# Slow gap mode between metal walls: comments on the derivation

**Statement under comment.** An air slit of width $w$ separates two thick metal walls of relative permittivity $\varepsilon_m=-M+i\eta$, with $M>1$ and $0\le\eta\ll M$. Let $k_0=2\pi/\lambda$ and $\delta=1/(k_0\sqrt M)$. The mode whose magnetic field points along the slit has, for $\delta\ll w$ and $k_0w$ of order one or less, the effective index

$$n^2\simeq 1+\frac{2\delta}{w},$$

and over a depth $d$ it gains the phase $k_0d\,\delta/w$ in excess of a plane wave in air.

**Conventions.** The $x$ axis runs across the slit, with walls at $|x|>w/2$. The $y$ axis runs along the slit, which is taken as infinitely long, and $z$ points down into its depth. Fields vary as $e^{i(\beta z-\omega t)}$, so an absorbing metal has $\eta>0$. The effective index is $n=\beta/k_0$. All media are non-magnetic, and each wall is thick enough to be treated as a half-space. Comments 1 to 7 set $\eta=0$; comment 8 restores the loss.

## Comment 1, at "magnetic field along the slit"

Take $\mathbf H=\hat{\mathbf y}\,h(x)\,e^{i(\beta z-\omega t)}$. Ampère's law, $\nabla\times\mathbf H=-i\omega\varepsilon_0\varepsilon\mathbf E$, gives the two electric components, with the common exponential left out:

$$E_x=\frac{\beta h}{\omega\varepsilon_0\varepsilon},\qquad E_z=\frac{i\,h'}{\omega\varepsilon_0\varepsilon}.$$

The $y$ component of Faraday's law is $\partial_zE_x-\partial_xE_z=i\omega\mu_0h$. Inserting the two components, in a region of constant $\varepsilon$, yields

$$h''=(\beta^2-\varepsilon k_0^2)\,h .$$

The polarisation is essential to the result. Suppose instead that the electric field points along the slit, with real profile $e(x)$. It obeys the same equation, but $e$ and $e'$ are both continuous at the walls, because $H_z$ is proportional to $e'$. Multiply the equation by $e$ and integrate over all $x$. For a profile that decays in the walls, integration by parts leaves

$$\beta^2\int e^2\,dx=k_0^2\int\varepsilon\,e^2\,dx-\int e'^2\,dx .$$

Since $\varepsilon\le1$ everywhere and $e'$ is not identically zero, $\beta^2<k_0^2$. A guided mode of that polarisation therefore cannot be slow.

## Comment 2, at the walls

Continuity of the tangential fields $H_y$ and $E_z$ requires that

$$h\quad\text{and}\quad \frac{h'}{\varepsilon}$$

be continuous. The permittivity changes sign at the wall, so $h'$ changes sign there too. The magnetic field falls away into the metal; hence it must rise towards the wall on the air side. An even profile that does this is a hyperbolic cosine:

$$h=\begin{cases}A\cosh\kappa x, & |x|<w/2,\\[2pt] B\,e^{-\kappa_m(|x|-w/2)}, & |x|>w/2,\end{cases}$$

with

$$\kappa^2=\beta^2-k_0^2,\qquad \kappa_m^2=\beta^2+Mk_0^2 .$$

A real $\kappa$ means $\beta>k_0$. The slowness of the mode is thus already tied to the sign change of $h'$.

## Comment 3, at the dispersion relation

At $x=w/2$ the two continuity conditions read

$$A\cosh\frac{\kappa w}{2}=B,\qquad A\,\kappa\sinh\frac{\kappa w}{2}=\frac{\kappa_m}{M}\,B .$$

In the second condition the minus sign from the decaying exponential cancels the minus sign of $\varepsilon_m=-M$. A non-zero pair $(A,B)$ exists if

$$\kappa\tanh\frac{\kappa w}{2}=\frac{\kappa_m}{M}.$$

The conditions at $x=-w/2$ repeat this one by symmetry. Now introduce the dimensionless quantities

$$a=k_0w,\qquad y=n^2-1=\frac{\kappa^2}{k_0^2},\qquad S=\sqrt{M+1+y}=\frac{\kappa_m}{k_0}.$$

Here and below $y$ denotes this excess, no longer the coordinate. The relation becomes

$$M\sqrt y\,\tanh\frac{a\sqrt y}{2}=\sqrt{M+1+y}. \tag{1}$$

## Comment 4, at "the mode"

The definite article needs a proof that (1) has one positive root. Put $q=\sqrt y$ and divide by the right-hand side:

$$g(q)=\frac{Mq}{\sqrt{M+1+q^2}}\,\tanh\frac{aq}{2}=1 .$$

Both $q/\sqrt{M+1+q^2}$ and $\tanh(aq/2)$ increase strictly with $q>0$ and are positive, so $g$ increases strictly. It starts at $g(0)=0$ and tends to $M$ as $q\to\infty$. Because $M>1$, it passes through 1 exactly once. For every width there is therefore one even mode with $n>1$. 

## Comment 5, at "$\delta\ll w$"

The small parameter is $s=\delta/w$. From the definition of $\delta$,

$$\frac1{\sqrt M}=k_0\delta=as .$$

Dividing (1) by $M$ gives

$$\sqrt y\,\tanh\frac{a\sqrt y}{2}=as\sqrt{1+a^2s^2(1+y)} . \tag{2}$$

Hold $a$ fixed and let $s$ tend to zero. The left side is even in $\sqrt y$, and is therefore a power series in $y$ itself. With $\tanh u=u-u^3/3+\dots$ it starts as

$$\frac{a}{2}\,y-\frac{a^3}{24}\,y^2+O(y^3).$$

Its first derivative at $y=0$ is $a/2\neq0$. The right side of (2) is analytic near $s=y=0$, and its derivative with respect to $y$ vanishes at $s=0$. The implicit function theorem then supplies a solution $y(s)$ that is a power series in $s$. For small positive $s$ it is positive, so by comment 4 it is the mode sought.

Insert $y=c_1s+c_2s^2+\dots$ and compare powers. The right side is $as+O(s^3)$, hence

$$\frac a2c_1=a,\qquad \frac a2c_2-\frac{a^3}{24}c_1^2=0,$$

which gives $c_1=2$ and $c_2=a^2/3$. Therefore

$$n^2=1+\frac{2\delta}{w}+\frac{(k_0\delta)^2}{3}+O(s^3). \tag{3}$$

The first two terms are the stated law. The ratio of the third term to the second is $a^2s/6$. At given $s$, a smaller $k_0w$ therefore reduces this ratio.

## Comment 6, at the factor 2

The factor can be obtained from a balance of fluxes, which also explains why the wall enters through its field depth. Divide the equation for $h$ by $\varepsilon$ in each region and integrate over all $x$. Since $h'/\varepsilon$ is continuous and vanishes far inside the walls, the left side integrates to zero:

$$0=\beta^2\int\frac{h}{\varepsilon}\,dx-k_0^2\int h\,dx
\quad\Longrightarrow\quad
n^2=\frac{\displaystyle\int h\,dx}{\displaystyle\int (h/\varepsilon)\,dx}. \tag{4}$$

The numerator is proportional to the magnetic flux per unit depth. The denominator is proportional to the integral of $E_x$ across the structure.

Scale $h$ to the value 1 at the walls, and let $J$ be its integral over the gap. Each wall adds $1/\kappa_m$ to the numerator and $-1/(M\kappa_m)$ to the denominator. Hence

$$n^2=\frac{J+2/\kappa_m}{J-2/(M\kappa_m)}
=1+\frac{2}{\kappa_m}\,\frac{1+1/M}{J-2/(M\kappa_m)} .$$

One point needs care here. The profile in the gap is not flat, and $J$ differs from $w$ by a relative amount of order $s$. That is a change of order $\delta$, the same order as the wall terms. It does no harm at leading order, since $J$ stands in both the numerator and the denominator. After the subtraction of 1, the change in $J$ multiplies a term that is already of order $s$.

With $J=w[1+O(s)]$, $1/\kappa_m=\delta[1+O(s^2)]$ and $1/M=a^2s^2$, the result is

$$n^2=1+\frac{2\delta}{w}+O(s^2).$$

The 2 counts the walls. Each wall lets magnetic flux spread over an extra width $\delta$, while its share of the transverse electric integral is smaller by the factor $1/M$ and has the opposite sign.

## Comment 7, at "extra phase"

Over a depth $d$ the mode acquires the phase $\beta d$, and a plane wave in air acquires $k_0d$. The difference is

$$\Phi=k_0d\,(n-1). \tag{5}$$

With the time factor $e^{-i\omega t}$, a positive $\Phi$ is a delay. Equation (5) counts one passage through the slit. Phases from coupling and reflection at the two open ends are outside this definition.

The square root halves the index term. From (3),

$$n-1=\frac y2-\frac{y^2}{8}+O(y^3)
=s+\frac{a^2-3}{6}\,s^2+O(s^3),$$

and so

$$\Phi=k_0d\,\frac{\delta}{w}\left[1+\frac{a^2-3}{6}\,\frac{\delta}{w}+O(s^2)\right]. \tag{6}$$

The bracket gives the relative correction. The absolute phase error of the leading law grows in proportion to $d$, so a small $\delta/w$ does not by itself bound that error for a deep slit.

An identity separates the two sources of error without any expansion. Because $y=(n-1)(n+1)$,

$$n-1-s=\frac{y-2s}{2}-\frac{(n-1)^2}{2}. \tag{7}$$

The first term is half the error in $n^2$. The second comes from replacing the square root by its tangent. When $y>2s$ the two have opposite effects.

## Comment 8, at "weak loss"

Loss replaces $M$ by $-\varepsilon_m=M-i\eta$. In the leading law, to first order in $\eta/M$,

$$\frac1{\sqrt{M-i\eta}}\simeq\frac1{\sqrt M}\left(1+\frac{i\eta}{2M}\right)
\quad\Longrightarrow\quad
n^2\simeq1+\frac{2\delta}{w}\left(1+\frac{i\eta}{2M}\right).$$

The real part of $n^2$ is unchanged at this order, which is why $\delta$ may be computed from $M$ alone. The positive imaginary part makes the wave decay along $+z$.

The same first-order step can be taken in the full relation (1). Write it as

$$G(y,M)=\sqrt y\tanh\frac{a\sqrt y}{2}-\frac SM=0 .$$

Its derivative with respect to $M$ at fixed $y$ is

$$G_M=\frac{S}{M^2}-\frac{1}{2MS}=\frac{M+2+2y}{2M^2S}.$$

For the derivative with respect to $y$, use (1) in the form $\tanh(a\sqrt y/2)=S/(M\sqrt y)$, so that $\operatorname{sech}^2(a\sqrt y/2)=1-S^2/(M^2y)$. Then

$$G_y=\frac{S}{2My}-\frac1{2MS}+\frac a4\left(1-\frac{S^2}{M^2y}\right)
=\frac{M+1}{2MyS}+\frac a4\left(1-\frac{S^2}{M^2y}\right).$$

Both terms are positive, the second because it is a multiple of $\operatorname{sech}^2$. Thus $G_y\ne0$, and $y$ is a differentiable function of $M$ with $dy/dM=-G_M/G_y$. The shift $M\to M-i\eta$ gives

$$\operatorname{Im}y=\eta\,\frac{M+2+2y}{\dfrac{M(M+1)}{y}+\dfrac{aS}{2}\left(M^2-\dfrac{S^2}{y}\right)},
\qquad
\operatorname{Im}n=\frac{\operatorname{Im}y}{2n}, \tag{8}$$

where $y$, $S$ and $n$ on the right are the lossless values. Over the depth $d$ the squared field amplitude is multiplied by $e^{-2k_0d\operatorname{Im}n}$.

## Comment 9, a numerical illustration

Take a slit of width $w=$ 30 nm and depth $d=$ 60 nm at the vacuum wavelength $\lambda=$ 193 nm. The walls are a model metal with assumed $M=$ 5 and assumed $\eta=$ 0.3. The results below belong to this model.

The definitions give

- $k_0w=$ 0.977,
- $\delta=$ 13.7 nm,
- $\delta/w=$ 0.458.

The last ratio is not small against 1, so the premise of the leading law is not met. The positive root of (1), found numerically, supplies the mode index, and (5) supplies the phase. The leading law stands beside them for comparison.

| Quantity | Leading law | Full relation (1) |
|---|---|---|
| $n^2$ | 1.92 | 2.20 |
| $n-1$ | 0.458 | 0.484 |
| Extra phase $\Phi$ (degrees) | 51.2 | 54.2 |

The leading law underestimates both $n^2-1$ and the phase, but its relative error is smaller for the phase. Identity (7) accounts for this. Half the error in $n^2$ contributes 0.143 to $n-1-s$, and the square-root term contributes $-$0.117. Their sum is 0.0261.

The plot below shows the extra phase $\Phi$ against the slit width $w$ from both the full relation and the leading law, with $d=$ 60 nm, $\lambda=$ 193 nm and $M=$ 5 held fixed and the loss left out. The leading law overestimates the phase in the narrowest slits, crosses the full result at a width below that of the example, and underestimates it in wider slits. Widening the slit does not restore agreement here, because it lowers $\delta/w$ but raises $k_0w$.

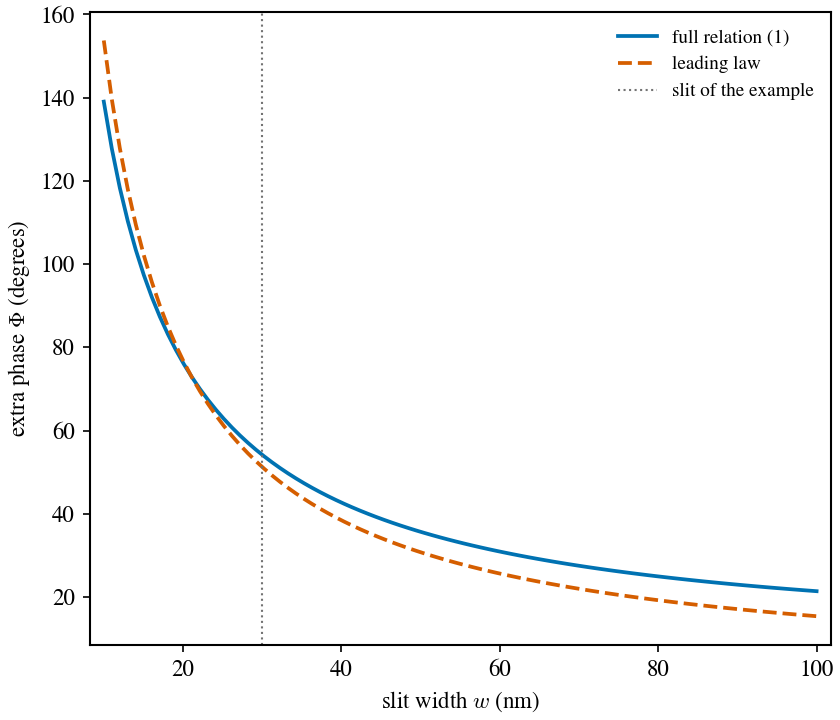

For the loss, (8) gives $\operatorname{Im}n=$ 0.0191. One passage multiplies the squared field amplitude by 0.928. To first order in $\eta$, the model slit therefore delays the wave by 54.2 degrees relative to air, with this attenuation.